\section*{Circular-to-linear ratio of a totally symmetric two-photon line}

\subsection*{Result}

Two photons with complex unit polarization vectors $\boldsymbol\lambda$ and $\boldsymbol\mu$ take a molecule from state $g$ to state $f$. With real electric-dipole components $d_a$, energies $E_k$ counted from $g$, and no intermediate level in resonance, the transition tensor is
\begin{equation}
S_{ab}=\sum_k\left[\frac{\langle f|d_a|k\rangle\langle k|d_b|g\rangle}{E_k-\hbar\omega_2}+\frac{\langle f|d_b|k\rangle\langle k|d_a|g\rangle}{E_k-\hbar\omega_1}\right].
\label{tensor}
\end{equation}
Index $a$ belongs to photon 1 and index $b$ to photon 2. Repeated indices are summed. The strength $\delta=\langle|S_{ab}\lambda_a\mu_b|^2\rangle$ is averaged over random molecular orientations, with intensity and frequency factors divided out. It is
\begin{equation}
\delta=F\delta_F+G\delta_G+H\delta_H,
\label{average}
\end{equation}
\begin{equation}
\delta_F=\frac{S_{aa}S^*_{bb}}{30},\qquad
\delta_G=\frac{S_{ab}S^*_{ab}}{30},\qquad
\delta_H=\frac{S_{ab}S^*_{ba}}{30}.
\end{equation}
With $X=|\boldsymbol\lambda\cdot\boldsymbol\mu|^2$ and $Y=|\boldsymbol\lambda\cdot\boldsymbol\mu^*|^2$, where the dot product contains no hidden conjugation, the polarization factors are
\begin{equation}
F=4X-1-Y,\qquad G=4-X-Y,\qquad H=4Y-X-1.
\label{factors}
\end{equation}

Parallel linear photons have $(F,G,H)=(2,2,2)$. Equal circular photons have $(-2,3,3)$. Let $\Omega$ be the ratio of the second strength to the first. A symmetric tensor has $\delta_H=\delta_G$, and therefore
\begin{equation}
\Omega=\frac{3\delta_G-\delta_F}{2\delta_G+\delta_F},\qquad 0\le\Omega\le\frac32 .
\label{omega}
\end{equation}
The lower bound belongs to a multiple of the unit tensor, the upper bound to a traceless tensor.

\subsection*{Question of response}

The process gas silane, SiH$_4$, is modelled as randomly oriented, rigid regular tetrahedra of point group $T_d$. Two equal photons drive a transition between two totally symmetric ($A_1$) electronic states. For this line $\Omega=0$. How does the circular-to-linear ratio respond to each of these changes, made one at a time?

\begin{enumerate}
\item[(a)] One Si--H direction becomes unlike the other three. The tensor acquires an assumed real anisotropy $\eta=0.1$, defined by $S=s\,\mathrm{diag}(1-\eta,\,1-\eta,\,1+2\eta)$ with the third axis along that direction. Afterwards $\eta$ is doubled.
\item[(b)] A second line, to a final state of symmetry $E$ or $T_2$, overlaps the first and supplies an assumed share $p=0.05$ of the total linear strength.
\item[(c)] The nominally circular light is slightly elliptical. Its ellipticity angle misses $\pi/4$ by $\beta=5^\circ$.
\item[(d)] The photons come from two beams along the same direction, and the helicity of one beam is reversed.
\item[(e)] The photon energies are split to $\hbar\omega_0\pm w$ at fixed sum. One intermediate $T_2$ level at $E_k=\hbar\omega_0+\Delta$ is assumed to supply the whole tensor, with $w/\Delta=0.5$.
\end{enumerate}

\subsection*{Prediction by reasoning}

The unit tensor gives the amplitude $s\,\boldsymbol\lambda\cdot\boldsymbol\mu$. For equal circular photons this product vanishes, so every response follows from what the change does to the product or to the tensor.

(a) The ratio rises. The isotropic part still contributes no circular amplitude, so the circular amplitude is proportional to $\eta$ and the strength to $\eta^2$. The sign of $\eta$ has no influence on the ratio, and doubling a small $\eta$ raises the ratio about fourfold.

(b) The ratio rises in proportion to $p$. The two lines have different final states, so their strengths add without interference. The added line has a traceless tensor and brings $3/2$ of its own linear strength.

(c) The ratio rises. The product $\boldsymbol\lambda\cdot\boldsymbol\mu$ grows as $2\beta$ for small $\beta$ in radians, and the strength as $(2\beta)^2$. This estimate gives 0.0305.

(d) The ratio rises from 0 to 1, because the product of a circular vector with its conjugate has the same modulus as the product of two parallel linear vectors.

(e) The ratio stays at 0. The energies change the scalar $s$, while symmetry keeps the tensor isotropic. The linear strength increases because one of the two energy denominators shrinks and its reciprocal gains more than the other loses.

\subsection*{Proof of the result}

\paragraph{Orientation average.}
Averaging over molecular orientations is equivalent to averaging over rotations of the light vectors in the molecular frame. The averaged product is an isotropic tensor of rank four, hence a combination of the three products of Kronecker deltas:
\begin{equation}
\langle\lambda_a\mu_b\lambda_c^*\mu_d^*\rangle
=F'\delta_{ab}\delta_{cd}+G'\delta_{ac}\delta_{bd}+H'\delta_{ad}\delta_{bc}.
\end{equation}
Contraction with each delta product in turn gives
\begin{equation}
\begin{aligned}
X&=9F'+3G'+3H',\\
1&=3F'+9G'+3H',\\
Y&=3F'+3G'+9H'.
\end{aligned}
\end{equation}
The sum of the three lines is $X+1+Y=15(F'+G'+H')$. Subtracting three times $F'+G'+H'$ from the first line leaves $6F'=X-(X+1+Y)/5$, so $F'=(4X-1-Y)/30$. The other two lines give $G'=(4-X-Y)/30$ and $H'=(4Y-X-1)/30$ in the same way. Contraction with $S_{ab}S^*_{cd}$ yields (\ref{average}) and (\ref{factors}).

\paragraph{Ratio and bounds.}
Parallel linear photons have $X=Y=1$. Equal circular photons have $X=0$ and $Y=1$. Insertion in (\ref{factors}) gives the two sets of factors and, for a symmetric tensor, the ratio (\ref{omega}). Now split the symmetric tensor as $S_{ab}=s\,\delta_{ab}+Q_{ab}$, with $s=S_{aa}/3$ and $Q_{aa}=0$, and write $q^2=Q_{ab}Q^*_{ab}$. The cross terms vanish with the trace of $Q$, so $30\delta_F=9|s|^2$ and $30\delta_G=3|s|^2+q^2$. Hence
\begin{equation}
\Omega=\frac{3q^2}{15|s|^2+2q^2}.
\label{sq}
\end{equation}
This is 0 for $q=0$, rises with $q^2/|s|^2$, and equals $3/2$ for $s=0$. For a degenerate final state, $|s|^2$ and $q^2$ are summed over its components.

\paragraph{Tetrahedral symmetry.}
Between $A_1$ states the tensor must be unchanged by every operation of $T_d$. The twofold rotations about the three cubic axes reverse the sign of each off-diagonal element under at least one rotation, so these elements vanish. The threefold rotation that permutes the axes makes the diagonal elements equal. Thus $S_{ab}=s\,\delta_{ab}$ and $\Omega=0$. This argument does not require equal photon energies.

For a final state of symmetry $E$ or $T_2$, the trace $S_{aa}$ is the matrix element of a totally symmetric operator between states of different symmetry. It vanishes. With equal photon energies the tensor is also symmetric, and (\ref{sq}) gives $\Omega=3/2$.

\subsection*{Calculation of the responses}

\paragraph{(a) Anisotropy.}
The traceless part is $Q=s\eta\,\mathrm{diag}(-1,-1,2)$, so $q^2=6\eta^2|s|^2$. Equation (\ref{sq}) becomes
\begin{equation}
\Omega(\eta)=\frac{6\eta^2}{5+4\eta^2}.
\label{axial}
\end{equation}
The ratio rises from 0 to 0.0119. After doubling of $\eta$ it is 0.0465, a growth by the factor 3.91. The factor lies below 4 because the denominator also grows: the anisotropy adds to the linear strength as well.

\paragraph{(b) Overlapping line.}
Let the total linear strength be $L$. The $A_1$ line supplies $(1-p)L$ in linear light and nothing in circular light. The second line supplies $pL$ and $3pL/2$. Therefore
\begin{equation}
\Omega=\frac{3p}{2},
\end{equation}
which is 0.0750 here. The same ratio could come from anisotropy alone. Setting (\ref{axial}) equal to $3p/2$ and solving for $\eta$ gives
\begin{equation}
|\eta|=\sqrt{\frac{5p}{4(1-p)}},
\end{equation}
or 0.256 for the assumed share. One value of the ratio therefore does not distinguish the two causes.

\paragraph{(c) Elliptical light.}
Take $\boldsymbol\lambda=\boldsymbol\mu=(\cos\chi,\,i\sin\chi,\,0)$ with $\chi=\pi/4-\beta$. Then $X=\cos^2 2\chi=\sin^2 2\beta$ and $Y=1$. Let $R$ be the strength with the actual polarizations divided by the parallel linear strength. For a symmetric tensor, (\ref{average}) and (\ref{factors}) give
\begin{equation}
R=\frac{(4X-2)\delta_F+(6-2X)\delta_G}{2\delta_F+4\delta_G}
=\Omega+(1-\Omega)\sin^2 2\beta .
\label{ellipse}
\end{equation}
For the tetrahedral line $R=\sin^2 2\beta=0.0302$. The response is positive for $\Omega<1$ and negative for $\Omega>1$. Thus the same ellipticity that raises the ratio of the $A_1$ line lowers that of a traceless line, from $3/2$ to 1.48.

Equation (\ref{ellipse}) is plotted against $\beta$ for the tetrahedral line, $\Omega=0$, and for a traceless symmetric tensor, $\Omega=3/2$, with both photons equally polarized. The two curves start flat at circular polarization, approach the level $R=1$ from opposite sides and meet there when the light has become linear.

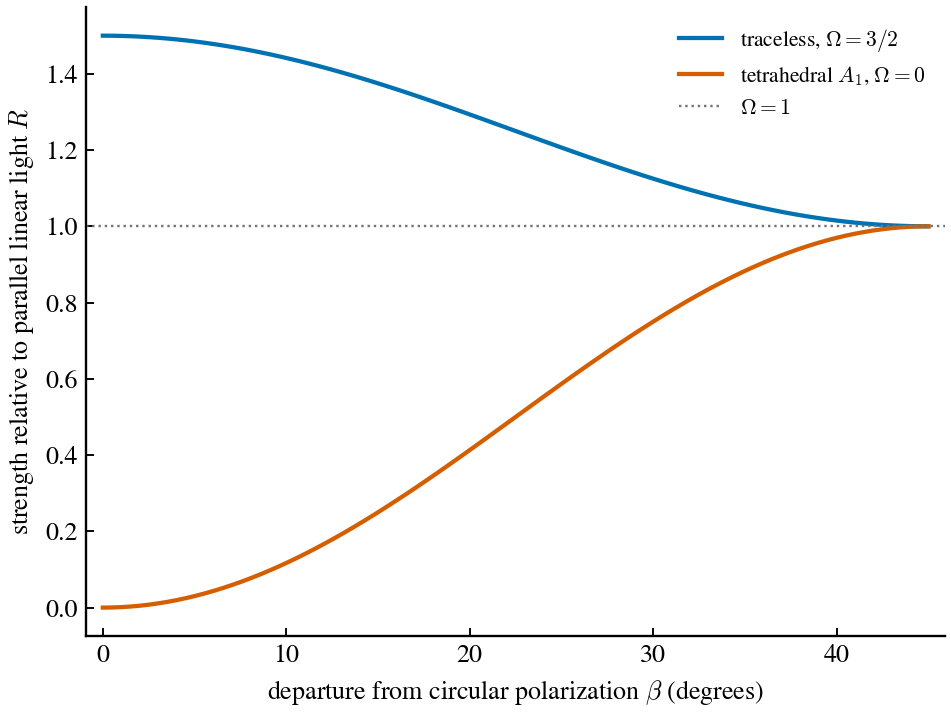

\paragraph{(d) Reversed helicity.}
Now $\boldsymbol\mu=\boldsymbol\lambda^*$, so $X=1$, $Y=0$ and $(F,G,H)=(3,3,-2)$. For a symmetric tensor,
\begin{equation}
R=\frac{3\delta_F+\delta_G}{2\delta_F+4\delta_G}=1-\frac{\Omega}{2},
\end{equation}
where $\Omega$ is the ratio for equal helicities. The tetrahedral line goes from 0 to 1. A traceless symmetric tensor responds with the opposite sign, from $3/2$ to $1/4$.

\paragraph{(e) Split photon energies.}
The three components of the $T_2$ level can be chosen to transform as $x$, $y$ and $z$. Each then couples to the $A_1$ states through its own dipole component, and (\ref{tensor}) gives $S_{ab}=s\,\delta_{ab}$ with
\begin{equation}
s\propto\frac1{\Delta-w}+\frac1{\Delta+w}
=\frac{2}{\Delta}\,\frac{1}{1-(w/\Delta)^2},\qquad |w|<\Delta .
\end{equation}
The linear strength grows by $[1-(w/\Delta)^2]^{-2}=1.78$. The circular strength remains zero, and so does $\Omega$.

\subsection*{Responses of the model}

\begin{center}
\begin{tabular}{lll}
Change & Dependence & Ratio, starting from 0\\
\hline
(a) anisotropy $\eta$ & $6\eta^2/(5+4\eta^2)$ & 0.0119\\
(a) anisotropy $2\eta$ & $24\eta^2/(5+16\eta^2)$ & 0.0465\\
(b) overlapping line & $3p/2$ & 0.0750\\
(c) elliptical light & $\sin^2 2\beta$ & 0.0302\\
(d) one helicity reversed & independent of $s$ & 1\\
(e) split photon energies & independent of $w$ & 0
\end{tabular}
\end{center}